# Boundary-nucleated crystallisation: one face, one side

## Model

- Model glass powder of cordierite composition: a glass body is cut by random planes (independent, uniformly placed), and the pieces are refitted face to face without gaps.
- $A$: free surface of the loose powder per volume of glass. $S$: area of the contact planes per volume of the compact. Two faces make one contact, so $S=A/2$.
- Nuclei form at random on the contacts, at constant rate $I_s$ per untransformed contact area and time, from $t=0$ and with zero initial size.
- Crystals grow as spheres at constant radial rate $G$, across contacts too, until they impinge. No volume change.
- $X$: crystallised volume fraction.

Data: $A=$ 5 × 10⁵ m⁻¹, $t=$ 400 s. Assumed: $G=$ 2 nm/s, $I_s=$ 10¹¹ m⁻² s⁻¹.

## Wrong attempt (the result is false)

**Step 1.** Take a point at distance $y$ from a plane. A nucleus born at time $\tau$ has reached the point by time $t$ if it lies in a disc of area $\pi[G^2(t-\tau)^2-y^2]$ on the plane. With $x=y/(Gt)$, the expected number of such nuclei is

$$E(x)=\pi I_s\int_0^{t-y/G}\left[G^2(t-\tau)^2-y^2\right]d\tau=\kappa\,(1-3x^2+2x^3),\qquad \kappa=\frac{\pi}{3}I_sG^2t^3 .$$

Nuclei on already transformed area may be counted as well: their spheres stay inside existing crystal.

**Step 2.** Nucleation is a Poisson process, so this plane has transformed the point with probability $1-e^{-E}$.

**Step 3.** "Crystals grow to both sides of a boundary. The boundary area is the powder surface $A$, so the layers between $y$ and $y+dy$ on the two sides have volume $A\,dy$ each, per volume."

**Step 4.** For randomly placed planes the contributions add in the exponent:

$$-\ln(1-X_{\text{wrong}})=2AGt\,J,\qquad J=\int_0^1\left[1-e^{-\kappa(1-3x^2+2x^3)}\right]dx .$$

With $\kappa=$ 26.8 and $J=$ 0.896, this gives $X_{\text{wrong}}=$ 0.512. **Wrong.**

## Symptom

A crystallised point lies within $Gt$ of a nucleus. The straight line from the point to that nucleus meets a face of the point's own particle, so the point lies within $Gt$ of that face. Layers of thickness $Gt$, one on the glass side of each face, have total volume at most $AGt$ per volume. Hence

$$X\le AGt .$$

Here $AGt=$ 0.400, but $X_{\text{wrong}}=$ 0.512. More glass has crystallised than the crystals can reach.

## Faulty line

Step 3. Doubling belongs to the contact area $S$, which has glass on both sides. A free face has glass on one side. Since $A$ already counts both faces of each contact, doubling it counts every layer twice.

## Mended derivation

Steps 1 and 2 stand. The layers on the two sides of the contacts have volume $S\,dy$ each, together $A\,dy$. The planes that have transformed a given point form a Poisson process with mean number $A\int_0^{Gt}(1-e^{-E})\,dy$. The point is untransformed if this number is zero:

$$\boxed{-\ln(1-X)=2SGt\,J=AGt\,J}$$

**Early limit, $\kappa\to0$.** Since $\int_0^1(1-3x^2+2x^3)\,dx=\tfrac12$,

$$-\ln(1-X)\to\frac{\pi}{3}SI_sG^3t^4=\frac{\pi}{6}AI_sG^3t^4 .$$

Check by whole spheres: $S\int_0^t I_s\,\frac{4\pi}{3}G^3(t-\tau)^3d\tau=\frac{\pi}{3}SI_sG^3t^4$. The factor agrees.

**Saturation, $\kappa\to\infty$.** $J\to1$, so $-\ln(1-X)\to2SGt=AGt$. The time exponent $n$ goes from 4 to 1.

## Edges and corners

Take independently placed random lines (length $L$ per volume, nucleation rate $I_L$ per length) or random points (number $N$ per volume, activation rate $\nu$ per point). Each line or point is counted once and surrounded by glass. With $\rho=r/(Gt)$, where $r$ is the distance from the line or point, the same argument gives

$$\text{edges:}\quad -\ln(1-X)=2\pi LG^2t^2\int_0^1\rho\left[1-e^{-I_LGt^2\left(\sqrt{1-\rho^2}-\rho^2\operatorname{arcosh}(1/\rho)\right)}\right]d\rho,$$

$$\text{corners:}\quad -\ln(1-X)=4\pi NG^3t^3\int_0^1\rho^2\left[1-e^{-\nu t(1-\rho)}\right]d\rho .$$

| Sites | Early $-\ln(1-X)$ | Saturated $-\ln(1-X)$ | $n$ |
|---|---|---|---|
| planes | $\frac{\pi}{3}SI_sG^3t^4$ | $2SGt$ | 4 → 1 |
| edges | $\frac{\pi}{3}LI_LG^3t^4$ | $\pi LG^2t^2$ | 4 → 2 |
| corners | $\frac{\pi}{3}N\nu G^3t^4$ | $\frac{4\pi}{3}NG^3t^3$ | 4 → 3 |

## Size of the error

The doubled exponent squares the untransformed fraction:

$$1-X_{\text{wrong}}=(1-X)^2,\qquad X_{\text{wrong}}-X=X(1-X).$$

The absolute error peaks at $X=\tfrac12$, where it is $\tfrac14$.

For the model powder:

| | Mended | Wrong |
|---|---|---|
| $X$ at 400 s | 0.301 | 0.512 |
| time to $X=\tfrac12$ | 723 s | 389 s |

The slip overstates the crystallised fraction by 21.1 percentage points, a factor of 1.70. It shortens the predicted half-time by a factor of 1.86. These values belong to the model with its assumed $G$ and $I_s$.

The wrong curve climbs above the bound $AGt$ and stays there over a wide middle range of times, while the mended curve remains below the bound throughout. Both crystallised fractions and the bound are plotted against the time $t$, with $A=$ 5 × 10⁵ m⁻¹, $G=$ 2 nm/s and $I_s=$ 10¹¹ m⁻² s⁻¹ held fixed.

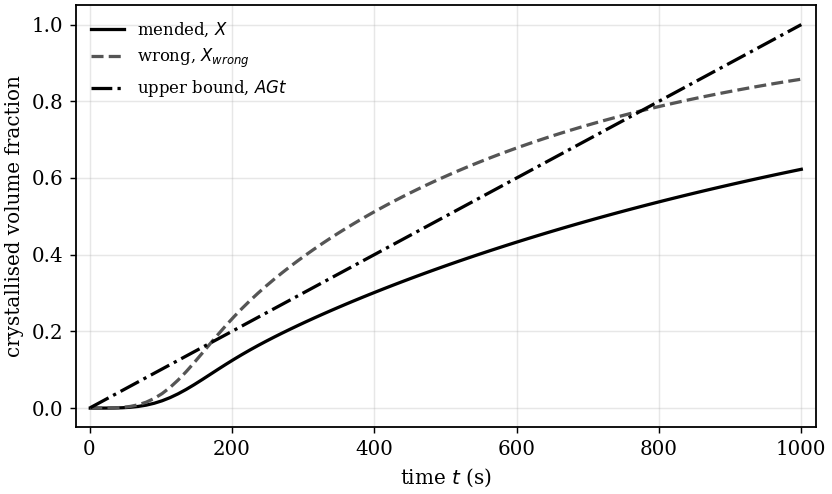

